# Growth law of a lithium-drifted compensated region, and its inversion

## Statement

**Growth law.** Lithium drifts as singly charged donors from a surface source into p-type silicon with uniform acceptor density $N_A$. A constant reverse bias $U$ lies across the compensated layer, and the field in the layer is uniform. The width $W$ then obeys

$$W^2(t)=W_0^2+2\mu U t ,$$

where $\mu$ is the lithium drift mobility and $W_0$ the width at $t=0$. The density $N_A$ does not appear.

**Inversion.** Let widths $W_i$ be known at $n$ drift times $t_i>0$, at least two of them different. Define

$$x_i=\frac1{t_i},\qquad z_i=\frac{W_i^2}{t_i},\qquad \bar x=\frac1n\sum_i x_i,\qquad S=\sum_i (x_i-\bar x)^2,$$

$$p_i=\frac{x_i-\bar x}{S},\qquad q_i=\frac1n-\bar x\,p_i .$$

The unweighted least-squares line $z=b+ax$ has the coefficients

$$a=\sum_i p_i z_i,\qquad b=\sum_i q_i z_i,$$

and for $a>0$ the model parameters are

$$W_0=\sqrt a,\qquad \mu=\frac{b}{2U}.$$

**Errors.** Let each width come from a capacitance $C_i$ through $W_i=\kappa/C_i$, with $\kappa=\varepsilon_r\varepsilon_0A$. The readings have independent relative standard errors $r$. The common factor $\kappa$ and the bias $U$ have independent relative standard errors $s_\kappa$ and $s_U$. To first order,

$$\left(\frac{\sigma_\mu}{\mu}\right)^2=\frac{\sigma_b^2}{b^2}+4s_\kappa^2+s_U^2,\qquad
\left(\frac{\sigma_{W_0}}{W_0}\right)^2=\frac{\sigma_a^2}{4a^2}+s_\kappa^2,$$

where the scatter of the readings gives

$$\sigma_a^2=4r^2\sum_i p_i^2z_i^2,\qquad \sigma_b^2=4r^2\sum_i q_i^2z_i^2,\qquad \sigma_{ab}=4r^2\sum_i p_iq_iz_i^2 .$$

## Premises and conventions

- The coordinate $x$ runs from the source at $x=0$ into the p-type crystal. The source side is positive, so the field $E$ and the lithium drift point towards $+x$.
- The source supplies whatever lithium flux the layer carries, and the source-side boundary stays at $x=0$.
- The layer ends at a sharp edge $x=W$, with no lithium beyond it. The whole bias falls across the layer.
- Free carriers add no net charge in the layer. All lithium there is ionised and mobile, and $\mu$ is constant.
- For the capacitance readings, the layer is a parallel-plate dielectric without edge fields, and its width stays fixed while the drift is interrupted. The time $t$ counts drift time alone.

## Problem

A silicon x-ray detector is drifted at 393.15 K (120 °C) and 500 V. The drift is interrupted five times, and the capacitance is read at 300 K over a guarded area of 2 cm². The readings below were made for this exercise and rounded as data are.

| Reading | Drift time (h) | Capacitance (pF) |
|---|---:|---:|
| 1 | 4.0 | 24.9 |
| 2 | 12 | 16.8 |
| 3 | 24 | 12.2 |
| 4 | 48 | 8.95 |
| 5 | 72 | 7.28 |

The relative standard errors, also made for the exercise, are 1 % for each capacitance, rounding included, 0.5 % for the area and 1 % for the bias. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). It is taken without error, so $s_\kappa$ is the relative error of the area.

Find the lithium mobility, the initial width, the lithium diffusion coefficient at the drift temperature, and the total drift time that gives a width of 4 mm, each with its standard error.

## Proof of the growth law

Poisson's equation in the layer reads

$$\frac{dE}{dx}=\frac{e}{\varepsilon_r\varepsilon_0}\,(N_{\mathrm{Li}}-N_A),$$

with $e$ the elementary charge. A uniform field makes the left side zero, hence $N_{\mathrm{Li}}=N_A$ throughout the layer. The lithium density is therefore uniform and its diffusion flux vanishes. With $E=U/W$, the remaining drift flux is

$$J=\mu N_A\frac UW .$$

It has the same value at every $x$ in the layer, so no lithium accumulates inside it. To advance the edge by $dW$, the flux must fill new crystal with $N_A\,dW$ lithium ions per unit area:

$$N_A\,dW=J\,dt=\mu N_A\frac UW\,dt .$$

The acceptor density cancels. A higher density needs more lithium per unit of advance, and the flux is larger in the same proportion. What remains is $W\,dW=\mu U\,dt$. Integration from $W_0$ at time zero to $W$ at time $t$ gives

$$\frac{W^2-W_0^2}{2}=\mu Ut ,$$

which is the growth law.

Two consequences bear on the inversion. The widths carry no information on $N_A$. They fix $W_0$ and the product $\mu U$, so the mobility follows once the bias is known separately.

## Proof of the inversion

Division of the growth law by $t$ gives a straight line in $x=1/t$:

$$z=\frac{W^2}{t}=2\mu U+W_0^2\,x .$$

Its intercept is $b=2\mu U$ and its slope is $a=W_0^2$. The sum $\sum_i(z_i-b-ax_i)^2$ is stationary in $b$ and $a$ when

$$\sum_i(z_i-b-ax_i)=0,\qquad \sum_i x_i(z_i-b-ax_i)=0 .$$

The first condition gives $b=\bar z-a\bar x$, with $\bar z$ the mean of the $z_i$. Inserted in the second, it gives $a=\sum_i(x_i-\bar x)z_i/S$. These are the stated sums over $p_i$ and $q_i$. The sum of squares is a convex quadratic form, so the stationary point is its minimum.

The reason to fit $z$ rather than $W^2$ lies in the errors. A relative error $r$ in $C_i$ gives the standard error $2rW_i^2$ in $W_i^2$ and $2rz_i$ in $z_i$. Over the present data the largest and smallest errors differ by a factor 11.7 for $W^2$ and by 1.55 for $z$. An unweighted fit in $z$ thus combines data of more nearly equal error. The coefficients $p_i$ and $q_i$ depend on the times alone, so $a$ and $b$ are linear in the $z_i$.

## Proof of the error formulas

**Scatter of the readings.** Replace $C_i$ by $C_i(1+e_i)$. Since $z_i\propto C_i^{-2}$, the first-order change is $\delta z_i=-2z_ie_i$, and

$$\delta a=-2\sum_i p_iz_ie_i,\qquad \delta b=-2\sum_i q_iz_ie_i .$$

The $e_i$ are independent with variance $r^2$. Averages of $(\delta a)^2$, $(\delta b)^2$ and $\delta a\,\delta b$ give the stated $\sigma_a^2$, $\sigma_b^2$ and $\sigma_{ab}$.

**Common factor.** Replace $\kappa$ by $\kappa(1+\eta)$. Every $z_i$ changes by the relative amount $2\eta$, and so do $a$ and $b$. Hence $\mu$ changes by $2\eta$ and $W_0=\sqrt a$ by $\eta$, in relative terms. More readings do not reduce this part. An error in $\varepsilon_r$ would enter in the same way as one in the area.

**Bias.** From $\mu=b/(2U)$, a relative error in $U$ passes to $\mu$ with factor $-1$. It leaves $W_0$ unchanged.

The three sources are independent, so their variances add. With $\delta W_0/W_0=\delta a/(2a)$, this proves the formulas for $\sigma_\mu$ and $\sigma_{W_0}$.

**Time to a target width.** The growth law gives

$$t_*=\frac{W_*^2-a}{b}$$

for a target $W_*$. The scatter changes it by $\delta t_*=-(\delta a+t_*\,\delta b)/b$. The common factor, with $\delta a=2a\eta$ and $\delta b=2b\eta$, changes it by $-2\eta(a+bt_*)/b=-2\eta W_*^2/b$. Therefore

$$\sigma_{t_*}^2=\frac{\sigma_a^2+2t_*\sigma_{ab}+t_*^2\sigma_b^2+4W_*^4s_\kappa^2}{b^2}.$$

The calibration error $s_U$ is absent, provided the drift continues at the same actual bias. The prediction needs the product $\mu U$, which the widths supply directly.

## Solution

The capacitances give the following widths. The last column is the residual $z_i-b-ax_i$ divided by the standard error $2rz_i$.

| Reading | $W_i$ (mm) | $z_i$ (mm²/h) | Scaled residual |
|---|---:|---:|---:|
| 1 | 0.832 | 0.1731 | 0.16 |
| 2 | 1.23 | 0.1267 | -0.96 |
| 3 | 1.70 | 0.1202 | 0.76 |
| 4 | 2.31 | 0.1116 | -0.58 |
| 5 | 2.85 | 0.1125 | 0.61 |

Each residual is smaller in magnitude than the standard error of its datum. At the stated errors, the readings are compatible with the growth law.

Inverse drift time $x=1/t$ runs along the horizontal axis of the plot, which shows the five values $z_i$ and the fitted line $z=b+ax$ at the fixed bias of 500 V. The readings lie close to the line. Its height above the horizontal line at $b=2\mu U$ is the contribution $W_0^2/t$ of the initial width, which shrinks towards long drift times at the left.

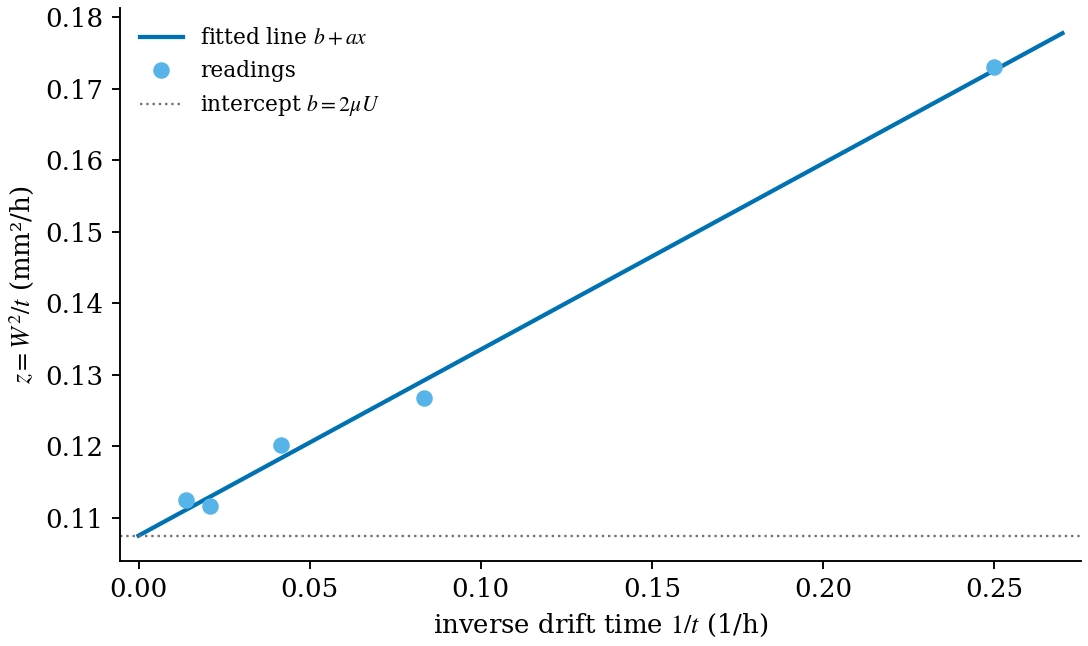

The line has the coefficients

- $a=$ 0.260 mm², with $\sigma_a=$ 0.016 mm² from scatter;
- $b=$ 0.1075 mm²/h, with $\sigma_b=$ 0.0015 mm²/h from scatter;
- correlation $\sigma_{ab}/(\sigma_a\sigma_b)=$ −0.66.

**Mobility.** The result is

$$\mu=\frac{b}{2U}$$

= 2.99 × 10⁻¹⁰ cm²/(V s), with standard error 5.9 × 10⁻¹² cm²/(V s), or 2.0 %. Scatter contributes 1.4 %, the area 1.0 % and the bias 1.0 %, added in quadrature.

**Initial width.** $W_0=$ 0.510 mm, with standard error 0.016 mm.

**Diffusion coefficient.** Take the lithium ions as dilute and independent, with the mobility of the linear response. In thermal equilibrium the flux $\mu N_{\mathrm{Li}}E-D\,dN_{\mathrm{Li}}/dx$ vanishes. The Boltzmann distribution in a uniform field has $dN_{\mathrm{Li}}/dx=N_{\mathrm{Li}}\,eE/(k_BT)$. Hence $D=\mu k_BT/e$, which gives $D=$ 1.01 × 10⁻¹¹ cm²/s. With $T$ taken without error, its relative standard error equals that of $\mu$, so $\sigma_D=$ 2.0 × 10⁻¹³ cm²/s.

**Drift time to 4 mm.** The total time is $t_*=$ 146 h, with standard error 2.4 h. The covariance $\sigma_{ab}$ is negative and lowers this error. Without that term the formula would give 2.5 h.

**Effect of the initial width.** If $W_0$ is set to zero, a single reading yields the apparent mobility

$$\frac{W^2}{2Ut}=\mu+\frac{W_0^2}{2Ut}.$$

The second term is positive and falls as $1/t$. With the fitted parameters it amounts to 60 % of $\mu$ at the first drift time and 3.4 % at the last. The two-parameter line removes this bias because it determines $W_0$ from the same readings.